DOUBLE-BOUNCE GHOST BUDGET OF AN N-SURFACE LENS

1. Statement and conventions

Light enters a lens with N ≥ 2 refracting surfaces, numbered 1 to N from source to image. Every surface has power reflectance R, the same from both sides, and power transmittance T = 1 − R, with 0 < R < 1.

Conventions:
• All powers are fractions of the power incident on surface 1.
• "Forward" means from source to image.
• A two-reflection ghost is light that leaves surface N forward after exactly two reflections.
• G₂ is the total power of all such ghosts as they leave surface N.
• x = NR is the expansion parameter.

Common premises:
• The glass and the gaps absorb nothing, and no ray is lost at a stop or mount.
• Nothing outside the lens sends light back into it.
• Powers of different paths add; interference terms average to zero over the receiving area.

Result:
number of two-reflection ghost paths = N(N − 1)/2
G₂ ≈ N(N − 1)R²/2, to lowest order in x

Setting: a lens for λ = 248 nm with N = 60 surfaces, each coated to R = 0.3 percent at that wavelength. Then x = 0.180, and there are 1770 ghost paths.

2. Derivation A: list the paths and add their powers

Step A1: count.
The first reflection, at surface j, turns the light backward. It can then meet only surfaces with numbers below j. The second reflection, at some i < j, turns it forward again. With no third reflection, the light leaves through surface N. Each pair i < j therefore gives one path, and each path gives one pair. Surface j offers j − 1 choices of i, so

number of paths = Σ_{j=2}^{N} (j − 1) = N(N − 1)/2.

Step A2: power of one path.
Count the transmissions on path (i, j):
• forward to surface j: j − 1
• backward from j to i: j − i − 1
• forward from i to the exit: N − i

Their sum is N − 2 + 2(j − i). With the separation d = j − i,

P(d) = R² T^(N−2+2d).

Check with N = 3. Pairs (1,2) and (2,3) have d = 1 and carry R²T³ each. Pair (1,3) crosses surfaces 1 and 2 forward, surface 2 backward, then surfaces 2 and 3 forward. It carries R²T⁵, as the formula says.

Step A3: sum over paths.
There are N − d pairs with separation d. Hence

G₂ = R² Σ_{d=1}^{N−1} (N − d) T^(N−2+2d).

Put q = T². The power of T is then T^N q^(d−1), and the remaining sum is

S = Σ_{d=1}^{N−1} (N − d) q^(d−1) = Σ_{m=1}^{N−1} Σ_{d=1}^{m} q^(d−1),

because a given d occurs in the inner sum for m = d, …, N − 1, which is N − d times. Two geometric sums give

S = Σ_{m=1}^{N−1} (1 − q^m)/(1 − q) = [N(1 − q) − 1 + q^N]/(1 − q)².

Since 1 − q = R(2 − R), the factor R² cancels:

G₂ = T^N [N R(2 − R) − 1 + T^(2N)]/(2 − R)².

This is the full two-reflection power under the stated premises.

Step A4: lowest order, with a bound.
Upper bound: every power of T is at most 1, so

G₂ ≤ R² Σ_{d=1}^{N−1} (N − d) = N(N − 1)R²/2.

Lower bound: Bernoulli's inequality gives (1 − R)^m ≥ 1 − mR for integer m ≥ 1. Apply it with m = N − 2 + 2d. The sums needed are

Σ (N − d) = N(N − 1)/2,
Σ d(N − d) = N(N² − 1)/6.

Therefore

Σ (N − d)(N − 2 + 2d) = N(N − 1)(N − 2)/2 + N(N² − 1)/3
= N(N − 1)(5N − 4)/6,

and

G₂ ≥ [N(N − 1)R²/2] · [1 − (5N − 4)R/3].

G₂ thus falls short of the leading term by less than 5x/3 of the leading term. As x → 0 the ratio of G₂ to N(N − 1)R²/2 tends to 1. This completes derivation A.

Numbers for the setting:
• leading term: 1.59 percent of the incident power
• lower bound: 1.12 percent
• full two-reflection sum: 1.19 percent

The leading term exceeds the full sum by a factor of 1.34. The difference comes from the transmission losses along the ghost paths.

The leading term rises increasingly above the full two-reflection sum as R grows, while the lower bound falls increasingly below it. All three powers are plotted against R for a fixed number of surfaces, N = 60, and the vertical line marks the setting's R = 0.3 percent.

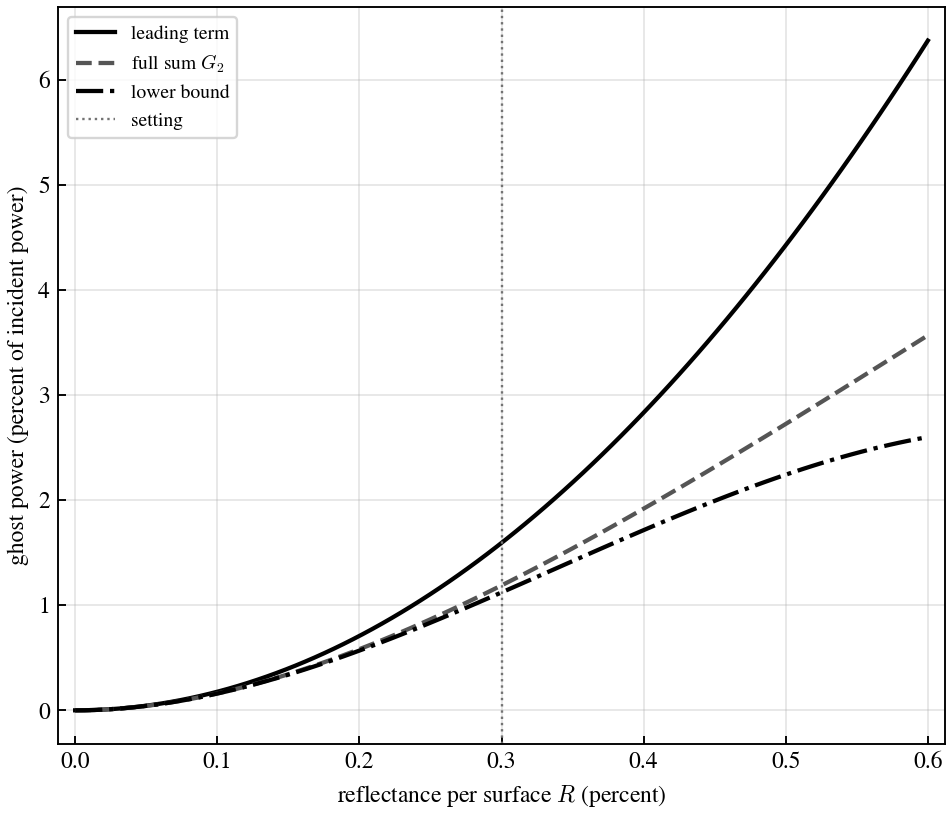

3. Derivation B: balance the power flows, then expand

This route lists no pairs. It finds the total forward output with all numbers of reflections included, and takes the two-reflection part from its power series in R.

Step B1: flows in the gaps.
Let gap k lie between surfaces k and k + 1. Gap 0 lies before surface 1, and gap N after surface N. Let F_k and B_k be the steady forward and backward powers in gap k. The boundary conditions are F_0 = 1 and B_N = 0. At surface k,

F_k = T F_{k−1} + R B_k,
B_{k−1} = R F_{k−1} + T B_k.

Step B2: a conserved flow.
Add the two equations and use T + R = 1:

F_k + B_{k−1} = F_{k−1} + B_k, so F_k − B_k = F_{k−1} − B_{k−1}.

The net forward power has one value J in every gap. In gap N there is no backward power, so J = F_N is the total forward output.

Step B3: solve.
Insert B_k = F_k − J into the first surface equation:

(1 − R)F_k = (1 − R)F_{k−1} − RJ,
F_{k−1} − F_k = RJ/(1 − R).

The forward power falls by the same amount at each surface. Sum over all N surfaces:

1 − J = N R J/(1 − R),
J = (1 − R)/[1 + (N − 1)R].

The power returned toward the source is B_0 = 1 − J = NR/[1 + (N − 1)R].

Step B4: remove the direct light.
Light that is never reflected carries T^N. Forward exit requires an even number of reflections, so

J − T^N = G₂ + G₄ + G₆ + …,

where G_{2m} is the power after 2m reflections. For x < 1, expand both terms on the left:

J = 1 − NR + N(N − 1)R² − N(N − 1)²R³ + …
T^N = 1 − NR + N(N − 1)R²/2 − N(N − 1)(N − 2)R³/6 + …

The constant and linear terms cancel:

J − T^N = N(N − 1)R²/2 − N(N − 1)(5N − 4)R³/6 + …

Step B5: bound the remainder.
For k ≥ 1 the coefficient of R^k in J is (−1)^k N(N − 1)^(k−1). In T^N it is (−1)^k times the binomial coefficient C(N, k). Both have magnitude at most N^k and neither has the opposite sign to the other, so their difference also has magnitude at most N^k. All terms from R³ onward together are therefore at most

x³ + x⁴ + … = x³/(1 − x)

in magnitude.

Next bound the paths with four or more reflections. A path is fixed by the ordered list of its reflecting surfaces. There are at most N^(2m) lists of length 2m, and each path carries at most R^(2m). Hence

G₄ + G₆ + … ≤ x⁴ + x⁶ + … = x⁴/(1 − x²).

Together,

|G₂ − N(N − 1)R²/2| ≤ x³/(1 − x) + x⁴/(1 − x²).

The right side is of order x³, while the leading term is x²(1 − 1/N)/2. This proves the power result again.

Step B6: read off the count.
Each two-reflection path carries R² times a power of 1 − R, so it contributes exactly 1 to the coefficient of R². Paths with four or more reflections contribute nothing to that coefficient. The coefficient N(N − 1)/2 is therefore the number of two-reflection paths. This completes derivation B.

The R³ term gives a further comparison. Four-reflection light starts at R⁴, so the R³ term also belongs to G₂ alone. It equals the R³ term that follows from the sum in step A4.

Power budget for the setting, in percent of the incident power:

Direct light, T^N: 83.504
Two reflections, G₂: 1.188
Four or more reflections, forward: 0.014
Returned toward the source, B_0: 15.293

Relative to the direct light instead of the incident light, the two-reflection ghosts carry 1.42 percent.

4. What each route assumes

Both routes: addition of powers.
One ghost with separation d has power R²T^(N−2+2d), and the direct light has power T^N. Their interference term can reach twice the square root of the product, which is 2R T^(N−1+d). This is of first order in R, whereas the ghost power is of second order. The averaging premise is therefore needed for the leading result itself.

Both routes: no clipping.
G₂ is the power leaving surface N. If stops or mounts remove some ghost rays, the sum of A3 loses the corresponding terms or parts of them, and the ghost power falls. The result fixes the total power and leaves its distribution over the image plane open.

Route A: what it needs.
• It needs the transmittance and reflectance along two-reflection paths, and no knowledge of longer paths.
• It does not need T + R = 1 for the sum in A3. If the surfaces also absorb, the sum holds with their actual T. The largest exponent is 3N − 4, so the leading term follows when N(1 − T) is small.
• It needs interference terms to vanish between the direct light and the ghosts, and among the ghosts.

Route B: what it needs.
• It needs T + R = 1, because the conserved flow J rests on it.
• It needs a steady state and the addition of powers for paths with any number of reflections.
• It needs x < 1 for the series and its bounds. The closed form for J holds for every R between 0 and 1.

Equal reflectances.
Both routes extend to unequal values R_k. In route A, path (i, j) has the leading power R_i R_j, so

G₂ ≈ Σ_{i<j} R_i R_j.

In route B, the drop at surface k becomes R_k J/(1 − R_k), so

1/J = 1 + Σ_k R_k/(1 − R_k).

To second order, J = 1 − ΣR_k − ΣR_k² + (ΣR_k)². The direct light is 1 − ΣR_k + Σ_{i<j} R_i R_j. Since (ΣR_k)² − ΣR_k² = 2 Σ_{i<j} R_i R_j, the difference is again Σ_{i<j} R_i R_j. Setting every R_k = R returns N(N − 1)R²/2.